\section{Band-bending selectivity between n-type and p-type regions}

Photoelectrochemical etching of a semiconductor in an electrolyte consumes holes at the surface. Upward band bending in an n-type region drives photogenerated holes to the surface, and downward band bending in a p-type region holds the majority holes back. The selectivity $S$ is the etch rate of an exposed n-type surface divided by that of an exposed p-type surface of the same material under the same incident photon flux.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the surface, $x=0$, into the semiconductor. All fluxes are particle numbers per area and time, counted positive towards the surface. The elementary charge is $q>0$, the temperature is $T$, and the state is steady. The premises are as follows.
\begin{enumerate}
\item Removal of one formula unit, of volume $\Omega$, consumes $z$ holes in either region. Holes are the sole cause of dissolution.
\item In the n-type region, $\eta$ photogenerated holes reach the surface per incident photon, and all of them are used in dissolution. The incident photon flux is $\Phi$.
\item At the p-type surface the hole flux into dissolution is $k_h p_s$, where $p_s$ is the hole density at $x=0$ and $k_h$ is the hole-transfer velocity. Holes are neither injected from the electrolyte nor lost by recombination at this surface.
\item The p-type region has a uniform density $N_A$ of ionised acceptors and no donors. Its hole gas is non-degenerate. In the neutral bulk, which begins at $x=W$, the hole density stays at $N_A$ under illumination.
\item The p-type bands bend downward by $qV_b$ towards the surface, with $V_b>0$. This is the bending under the illumination used, so any photovoltage is already contained in it.
\end{enumerate}

\subsection*{The two hole fluxes}

By the first premise a hole flux $J$ removes $J/z$ formula units per area and time, so the surface recedes at the rate
\begin{equation}
r=\frac{\Omega J}{z}.
\end{equation}
The factor $\Omega/z$ is common to both regions, and therefore $S=r_n/r_p=J_n/J_p$.

In the n-type region let $\sigma$ be the number of holes per area waiting at the surface. Supply minus consumption gives
\begin{equation}
\frac{d\sigma}{dt}=\eta\Phi-J_n=0,
\qquad\text{so}\qquad J_n=\eta\Phi .
\end{equation}
The n-type rate is thus limited by light and does not contain the transfer velocity.

In the p-type region suppose first that the holes are in equilibrium with the bulk, which means that their quasi-Fermi level $F_p$ is independent of $x$. With valence-band edge $E_v(x)$ and effective density of states $N_v$, the non-degenerate hole density is
\begin{equation}
p(x)=N_v\exp\!\left[\frac{E_v(x)-F_p}{k_BT}\right].
\end{equation}
Dividing the value at the surface by the value in the bulk removes $N_v$ and $F_p$. Since $E_v(0)=E_v(W)-qV_b$ and $p(W)=N_A$,
\begin{equation}
p_s=N_A e^{-v},\qquad v=\frac{qV_b}{k_BT},
\qquad J_p=k_hN_Ae^{-v}.
\end{equation}
The ratio of the two fluxes is
\begin{equation}
S_0=\frac{\eta\Phi}{k_hN_A}\exp\!\left(\frac{qV_b}{k_BT}\right).
\label{eq:S0}
\end{equation}
The subscript marks the assumption of hole equilibrium. The dimensions agree, because $\eta\Phi$ and $k_hN_A$ are both fluxes.

\subsection*{When the holes are in equilibrium}

Etching draws holes through the space-charge layer, and light creates holes inside it. Both disturb the equilibrium, and the transport equation gives the size of each effect.

Let $\psi$ be the electrostatic potential and $u(x)=q[\psi(x)-\psi(W)]/k_BT$, so that $u(0)=v$ and $u(W)=0$. With diffusion coefficient $D$ and mobility $\mu$ linked by the Einstein relation $D=\mu k_BT/q$, diffusion and drift give the flux towards the surface
\begin{equation}
j=D\left(\frac{dp}{dx}+p\,\frac{du}{dx}\right)
 =D e^{-u}\frac{d}{dx}\left(p\,e^{u}\right).
\label{eq:flux}
\end{equation}
For $j=0$ the product $pe^u$ is constant, which is the equilibrium result above.

Let the photon flux entering the p-type region be $\Phi$, which is its largest possible value, since reflection would lower it. With absorption coefficient $\alpha$ and one electron--hole pair per absorbed photon, the generation rate is $\alpha\Phi e^{-\alpha x}$. Recombination in the layer is left out as a further premise. Conservation of holes then requires $dj/dx=-\alpha\Phi e^{-\alpha x}$. Integration from the surface, where $j(0)=k_hp_s$, gives
\begin{equation}
j(x)=k_hp_s-\Phi\left(1-e^{-\alpha x}\right).
\end{equation}
Insert this into Eq.~\eqref{eq:flux}, multiply by $e^u/D$ and integrate from $0$ to $W$:
\begin{equation}
N_A-p_se^{v}=\frac{k_hp_s}{D}\int_0^W e^{u}\,dx
-\frac{\Phi}{D}\int_0^W e^{u}\left(1-e^{-\alpha x}\right)dx .
\label{eq:balance}
\end{equation}
Define the two dimensionless numbers
\begin{equation}
\theta=\frac{k_he^{-v}}{D}\int_0^W e^{u}\,dx,\qquad
\gamma=\frac{\Phi}{DN_A}\int_0^W e^{u}\left(1-e^{-\alpha x}\right)dx .
\end{equation}
Equation~\eqref{eq:balance} becomes $N_A(1+\gamma)=p_se^{v}(1+\theta)$. Hence
\begin{equation}
p_s=N_Ae^{-v}\,\frac{1+\gamma}{1+\theta},\qquad
S=\frac{\eta\Phi}{k_hp_s}=S_0\,\frac{1+\theta}{1+\gamma}.
\label{eq:S}
\end{equation}
Extraction of holes by the reaction raises the selectivity through $\theta$, and photogeneration in the p-type layer lowers it through $\gamma$. Equation~\eqref{eq:S0} follows when $\theta\ll1$ and $\gamma\ll1$.

To evaluate the integrals, let the charge density be $-qN_A$ for $0<x<W$ and let the field vanish at $x=W$. This depletion approximation leaves mobile charge out of the layer. For relative permittivity $\varepsilon_r$, Poisson's equation reads $\psi''=qN_A/(\varepsilon_r\varepsilon_0)$. Two integrations from $x=W$ give
\begin{equation}
\psi(x)-\psi(W)=\frac{qN_A}{2\varepsilon_r\varepsilon_0}(W-x)^2,
\qquad
W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_b}{qN_A}},
\end{equation}
where $W$ follows from setting the potential difference at $x=0$ equal to $V_b$. Thus $u=v(1-x/W)^2$. With $y=x/W$,
\begin{align}
\theta&=\frac{k_hW}{D}\int_0^1 e^{-vy(2-y)}\,dy,\\
\gamma&=\frac{\Phi W}{DN_A}\int_0^1 e^{v(1-y)^2}
\left(1-e^{-\alpha Wy}\right)dy .
\end{align}

\subsection*{Illustration: n-GaN over p-GaN in KOH}

An n-GaN layer lies on p-GaN, with the $c$ axis normal to the surface. Ultraviolet light of wavelength 325 nm and irradiance 0.01 W\,cm$^{-2}$ falls on the sample in KOH at 300 K. The photon energy $hc/\lambda$ is 3.81 eV. It exceeds the band gap of 3.44 eV (compiled value, Wing 2021), so the photons can create electron--hole pairs. Dividing the irradiance by the photon energy gives $\Phi=$ 1.64 × 10¹⁶ cm$^{-2}$\,s$^{-1}$.

The ionised acceptor density is given as $N_A=$ 10¹⁷ cm$^{-3}$. The assumed model parameters are $\eta=$ 0.5, $k_h=$ 1000 cm\,s$^{-1}$ and $V_b=$ 0.4 V. They give $v=$ 15.5 and the fluxes
\begin{itemize}
\item n-type: $J_n=\eta\Phi=$ 8.18 × 10¹⁵ cm$^{-2}$\,s$^{-1}$;
\item p-type: $J_p=k_hN_Ae^{-v}=$ 1.91 × 10¹³ cm$^{-2}$\,s$^{-1}$.
\end{itemize}
Their ratio is $S_0=$ 429.

The equilibrium premise is checked with the static relative permittivity along $c$, $\varepsilon_r=$ 10.4 (compiled value, Ioffe Institute), an assumed hole mobility of 10 cm$^2$\,V$^{-1}$\,s$^{-1}$ and an assumed absorption coefficient of 10⁵ cm$^{-1}$. The layer width is $W=$ 67.8 nm, and the two corrections are $\theta=$ 8.78 × 10⁻⁴ and $\gamma=$ 0.0174. Equation~\eqref{eq:S} then gives $S=$ 422. The equilibrium formula overestimates this value by 1.6 per cent.

The exponential makes the bending the sensitive parameter. At fixed $\eta\Phi$, $k_h$ and $N_A$, Eq.~\eqref{eq:S0} changes by a factor of ten when $V_b$ changes by
\begin{equation}
\Delta V_b=\frac{k_BT}{q}\ln 10,
\end{equation}
which is 59.5 mV here. Setting $S_0=1$ gives the bending at which the equilibrium formula predicts no selectivity,
\begin{equation}
V_1=\frac{k_BT}{q}\ln\frac{k_hN_A}{\eta\Phi},
\end{equation}
or 0.243 V for these parameters. The selectivity can therefore be written as $S_0=\exp[q(V_b-V_1)/k_BT]$: the n-type region etches faster when the downward bending in the p-type region exceeds $V_1$. These selectivities belong to the model with the stated assumed parameters.

$V_b$ is varied in the plot of $S_0$ and of the full $S$ from Eq.~\eqref{eq:S}, with $N_A=$ 10¹⁷ cm$^{-3}$, $k_h=$ 1000 cm\,s$^{-1}$, $\eta=$ 0.5, an irradiance of 0.01 W\,cm$^{-2}$ and the other parameters of the illustration held fixed. The two curves lie close together near $V_1$, where the selectivity passes through 1. At large bending $S_0$ keeps rising exponentially, whereas $S$ flattens because photogeneration in the p-type layer makes $\gamma$ large.

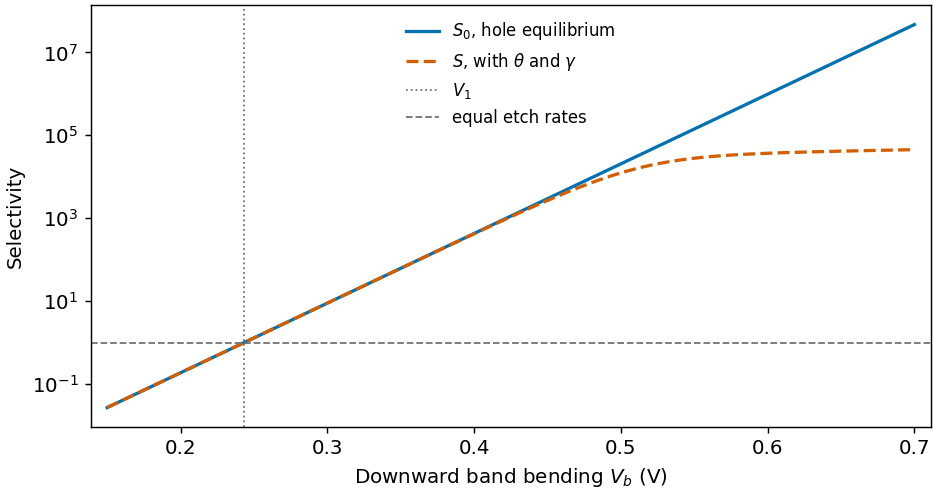

